# Dissociative diffusion limits for nickel in a single-crystal tin joint

## Model and conventions

I treat a model joint: one tin crystal between two parallel contacts that supply nickel. The contacts are a distance $2L$ apart, and $x$ runs from one contact ($x=0$) to the midplane ($x=L$). My premises are these.

1. Nickel sits either on interstitial sites, with concentration $c_i$, or on tin lattice sites, with concentration $c_s$. Vacancies have concentration $c_v$. All three are numbers per tin lattice site, and all are small compared with 1.
2. Interstitials and vacancies move with constant diffusivities $D_i$ and $D_v$. Substitutional nickel does not move. Temperature is uniform, and no stress or electric field drives a flux.
3. The fields depend on $x$ and $t$ alone, and the side surface of the joint passes neither nickel nor vacancies. In an anisotropic crystal $D_i$ and $D_v$ then denote the $xx$ components of the diffusivity tensors.
4. The exchange between the two kinds of nickel is the dissociative reaction
$$\mathrm{Ni}_i+V\rightleftharpoons \mathrm{Ni}_s ,$$
and it is fast enough to stay in local equilibrium.
5. The contacts are fixed in position and hold the equilibrium values $c_i^{eq}$, $c_v^{eq}$ and $c_s^{eq}$. By symmetry no flux crosses the midplane.
6. Vacancy sources inside the crystal, where present, supply vacancies at the rate $(c_v^{eq}-c_v)/\tau$ per lattice site.
7. At $t=0$ the crystal contains no nickel, and $c_v=c_v^{eq}$.

## Mass action

For dilute species the chemical potentials are $\mu_j=\mu_j^0+k_BT\ln c_j$. Local equilibrium requires $\mu_i+\mu_v=\mu_s$, so $c_ic_v/c_s$ depends on temperature alone. I fix its value at the contact:
$$\frac{c_ic_v}{c_s}=\frac{c_i^{eq}c_v^{eq}}{c_s^{eq}} .$$
With the reduced variables $u=c_i/c_i^{eq}$ and $v=c_v/c_v^{eq}$ this becomes
$$c_s=c_s^{eq}\,uv .$$

## Two balances without the reaction rate

Let $\mathcal R$ be the net rate at which interstitials enter vacancies. Then
$$\partial_t c_i=D_i\partial_x^2c_i-\mathcal R,\qquad \partial_t c_s=\mathcal R,$$
$$\partial_t c_v=D_v\partial_x^2c_v-\mathcal R+\frac{c_v^{eq}-c_v}{\tau}.$$
I add the second equation to each of the other two, which removes $\mathcal R$:
$$\partial_t(c_i+c_s)=D_i\,\partial_x^2c_i ,$$
$$\partial_t(c_v+c_s)=D_v\,\partial_x^2c_v+\frac{c_v^{eq}-c_v}{\tau}.$$
The first is the nickel balance. The second counts vacancies, both free and filled by nickel. Together with mass action they determine $u$ and $v$.

## Limit 1: vacancies held at equilibrium

I define
$$D_1=\frac{D_ic_i^{eq}}{c_i^{eq}+c_s^{eq}}$$
and measure length in $L$ and time in $L^2/D_1$, so $X=x/L$ and $T=D_1t/L^2$. The vacancy balance, divided by $c_v^{eq}/\tau$, reads
$$1-v=\eta\left\{\partial_T\!\left[v+\frac{c_s^{eq}}{c_v^{eq}}uv\right]-\frac{D_v}{D_1}\partial_X^2v\right\},\qquad \eta=\frac{D_1\tau}{L^2}.$$
For dense sources I let $\eta\to0$ at fixed concentration and diffusivity ratios. At fixed $T>0$ the leading order is $v=1$, that is, $c_v=c_v^{eq}$.

Mass action now gives $c_s/c_i=c_s^{eq}/c_i^{eq}$, a constant. The total nickel concentration $c=c_i+c_s$ therefore satisfies
$$c_i=\frac{c_i^{eq}}{c_i^{eq}+c_s^{eq}}\,c .$$
Inserting this in the nickel balance gives
$$\partial_tc=D_1\,\partial_x^2c,\qquad D_{\rm eff}=D_1=\frac{D_ic_i^{eq}}{c_i^{eq}+c_s^{eq}} .$$
The factor multiplying $D_i$ is the fraction of the nickel that is mobile.

## Limit 2: no internal vacancy sources, fast interstitial supply

Now I set $1/\tau=0$, so the contacts are the sources of vacancies. I define
$$D_2=\frac{D_vc_v^{eq}}{c_v^{eq}+c_s^{eq}},\qquad r=\frac{D_vc_v^{eq}}{D_ic_i^{eq}},$$
and measure time in $L^2/D_2$, with $T=D_2t/L^2$. The nickel balance becomes
$$\partial_X^2u=r\,\partial_T\!\left[\frac{c_i^{eq}u+c_s^{eq}uv}{c_v^{eq}+c_s^{eq}}\right].$$
Fast interstitial supply means $r\to0$ at fixed concentration ratios. The leading order is $\partial_X^2u=0$. With $u=1$ at the contact and $\partial_Xu=0$ at the midplane, the solution is $u=1$, so $c_i=c_i^{eq}$ throughout.

Mass action then gives $c_s/c_v=c_s^{eq}/c_v^{eq}$. With $w=c_v+c_s$,
$$c_v=\frac{c_v^{eq}}{c_v^{eq}+c_s^{eq}}\,w,$$
and the vacancy balance becomes
$$\partial_tw=D_2\,\partial_x^2w .$$
Since $c_s$ is a constant fraction of $w$, it obeys the same equation. So does the total $c=c_i^{eq}+c_s$, because the added term is constant. Hence
$$D_{\rm eff}=D_2=\frac{D_vc_v^{eq}}{c_v^{eq}+c_s^{eq}} .$$

A uniform $c_i$ at leading order does not mean zero nickel flux. Writing $u=1+ru_1$, I get
$$-D_ic_i^{eq}\partial_xu=-D_vc_v^{eq}\partial_xu_1,$$
which stays finite as $r\to0$ at fixed $D_vc_v^{eq}$. Interstitials carry the nickel, while the arrival of vacancies sets the rate.

### Starting value for the slow stage

Before vacancies travel an appreciable distance, interstitials fill some of those already present. In this fast stage $D_v\to0$, so $w$ keeps its initial value $c_v^{eq}$ at each interior point:
$$v\,(c_v^{eq}+c_s^{eq}u)=c_v^{eq}.$$
The nickel content is then
$$S(u)=c_i^{eq}u+\frac{c_s^{eq}c_v^{eq}u}{c_v^{eq}+c_s^{eq}u},$$
with derivative
$$S'(u)=c_i^{eq}+\frac{c_s^{eq}(c_v^{eq})^2}{(c_v^{eq}+c_s^{eq}u)^2}.$$
The nickel balance is $S'(u)\,\partial_tu=D_ic_i^{eq}\partial_x^2u$. Because $c_i^{eq}\le S'(u)\le c_i^{eq}+c_s^{eq}$ for $u\ge0$, the local diffusivity $D_ic_i^{eq}/S'(u)$ lies between $D_1$ and $D_i$. The stage therefore relaxes to $u=1$ on a time scale no longer than order $L^2/D_1$. Compared with $L^2/D_2$ this is short in the limit, since
$$\frac{D_2}{D_1}=r\,\frac{c_i^{eq}+c_s^{eq}}{c_v^{eq}+c_s^{eq}}\to0 .$$
Setting $u=1$ in the vacancy count gives the starting value
$$\frac{c_s}{c_s^{eq}}=v=p,\qquad p=\frac{c_v^{eq}}{c_v^{eq}+c_s^{eq}} .$$
The slow stage raises $c_s/c_s^{eq}$ from $p$ to 1.

## Check with the coupled equations

I can recover both limits from one dispersion relation. I linearise about $u=v=1$ and take deviations $(U,V)\sin(qx)\,e^{-st}$, with $q$ chosen to meet the boundary conditions. The balances give
$$s[(c_i^{eq}+c_s^{eq})U+c_s^{eq}V]=AU,\qquad A=D_ic_i^{eq}q^2,$$
$$s[c_s^{eq}U+(c_v^{eq}+c_s^{eq})V]=BV,\qquad B=D_vc_v^{eq}q^2+\frac{c_v^{eq}}{\tau}.$$
A nonzero solution requires
$$[s(c_i^{eq}+c_s^{eq})-A]\,[s(c_v^{eq}+c_s^{eq})-B]=s^2(c_s^{eq})^2 .$$

- For $B\to\infty$ at fixed $A$, I divide by $B$. The finite root is $s=A/(c_i^{eq}+c_s^{eq})=D_1q^2$.
- For $A\to\infty$ at fixed $B$, I divide by $A$. The finite root is $s=B/(c_v^{eq}+c_s^{eq})$, which equals $D_2q^2$ when $1/\tau=0$.

For finite $r$ and $1/\tau=0$, put $s=\Lambda q^2$, $a=D_ic_i^{eq}$ and $b=D_vc_v^{eq}$. The slower mode has
$$\Lambda=\frac{2ab}{G+\sqrt{G^2-4\Delta ab}},$$
$$G=a(c_v^{eq}+c_s^{eq})+b(c_i^{eq}+c_s^{eq}),$$
$$\Delta=c_i^{eq}c_v^{eq}+c_i^{eq}c_s^{eq}+c_v^{eq}c_s^{eq}.$$
This lets me measure the effect of finite $r$ on small deviations from equilibrium.

## Time to load the joint

In both limits the rise of $c_s$ has the form
$$\frac{c_s}{c_s^{eq}}=p_0+(1-p_0)\theta,$$
with $p_0=0$ and $D=D_1$ in limit 1, and $p_0=p$ and $D=D_2$ in limit 2. Here $\theta$ obeys
$$\partial_t\theta=D\,\partial_x^2\theta,\quad \theta(0,t)=1,\quad \partial_x\theta(L,t)=0,\quad \theta(x,0)=0.$$
I expand $1-\theta$ in $\sin(k_nx)$ with $k_n=(2n+1)\pi/(2L)$. The initial coefficient is
$$\frac2L\int_0^L\sin(k_nx)\,dx=\frac{2}{k_nL},$$
and the mean of $\sin(k_nx)$ over $0<x<L$ is $1/(k_nL)$. The mean deficit is therefore
$$\Phi(t)=\sum_{n=0}^{\infty}\frac{8}{(2n+1)^2\pi^2}\exp\!\left[-\frac{(2n+1)^2\pi^2Dt}{4L^2}\right].$$
I ask when the mean of $c_s$ reaches $(1-\delta)c_s^{eq}$. The condition is $(1-p_0)\Phi=\delta$, and its first term gives
$$t_\delta=\frac{4L^2}{\pi^2D}\ln\frac{8(1-p_0)}{\pi^2\delta}.$$
To bound the dropped terms, let $y=\exp[-\pi^2Dt_\delta/(4L^2)]=\pi^2\delta/[8(1-p_0)]$, with $y<1$. Relative to the first term, their sum is
$$\sum_{n\ge1}\frac{y^{(2n+1)^2-1}}{(2n+1)^2}\le y^8\left(\frac{\pi^2}{8}-1\right),$$
because each exponent is at least 8 and $\sum_{n\ge0}(2n+1)^{-2}=\pi^2/8$.

## Numerical illustration

I take a contact separation $2L$ of 0.01 cm and a target deficit $\delta$ of 0.1. The transport and solubility parameters are assumed, so the results belong to this model joint:

| Assumed parameter | Value |
|---|---|
| $D_i$ | 10⁻⁴ cm²/s |
| $D_v$ | 2 × 10⁻⁷ cm²/s |
| $c_i^{eq}$ | 10⁻⁷ per site |
| $c_s^{eq}$ | 10⁻⁶ per site |
| $c_v^{eq}$ | 5 × 10⁻⁸ per site |

The supply ratio is $r=$ 0.00100. The two effective diffusivities and loading times are:

| Case | $D_{\rm eff}$ (cm²/s) | $t_\delta$ (s) |
|---|---|---|
| Vacancies held at equilibrium | 9.09 × 10⁻⁶ | 2.33 |
| Vacancies supplied by the contacts | 9.52 × 10⁻⁹ | 2170 |

In the second case the slow stage starts at $p=$ 0.0476. The bound on the dropped series terms there is 1.9 × 10⁻⁸, relative to the first term. The coupled mode gives $\Lambda=$ 9.515 × 10⁻⁹ cm²/s, which lies below $D_2$ by a relative amount of 9.1 × 10⁻⁴.

The plot below shows $\Lambda$ and the two limits against $D_i$, without internal vacancy sources and with $D_v$ fixed at 2 × 10⁻⁷ cm²/s and the equilibrium concentrations at their values in the table. For slow interstitials $\Lambda$ follows $D_1$, and for fast ones it levels off at $D_2$. Near the crossing of the two limits it lies visibly below both.

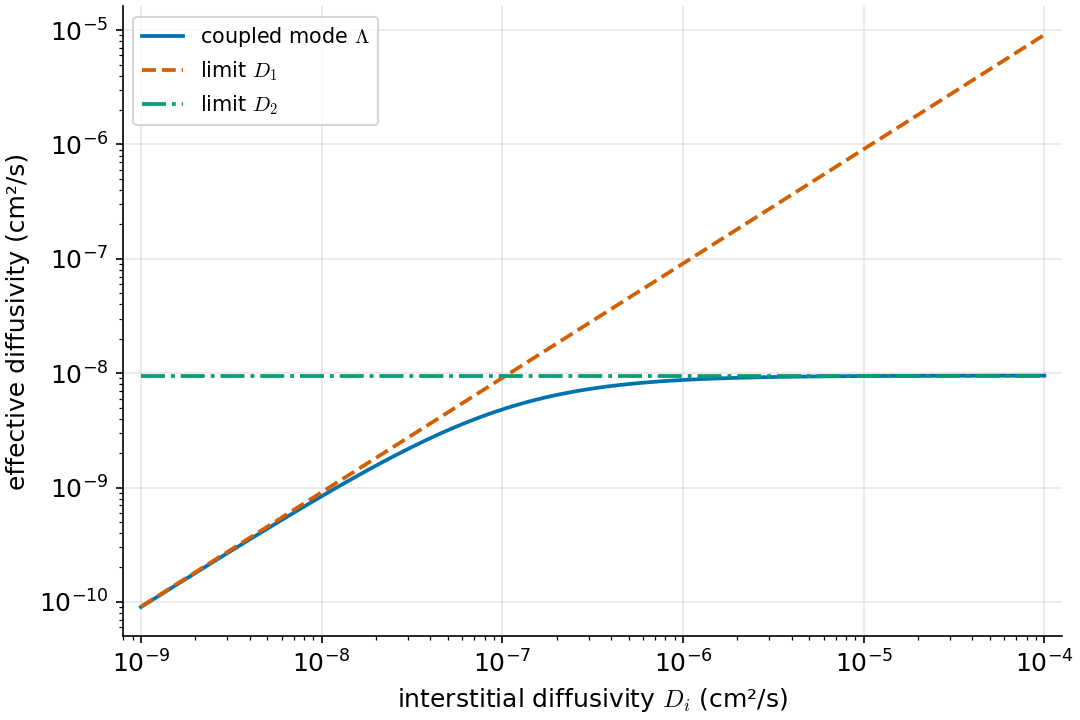

With the same nickel and vacancy mobilities, removing the internal vacancy sources lengthens the loading time of this model joint by a factor of 932.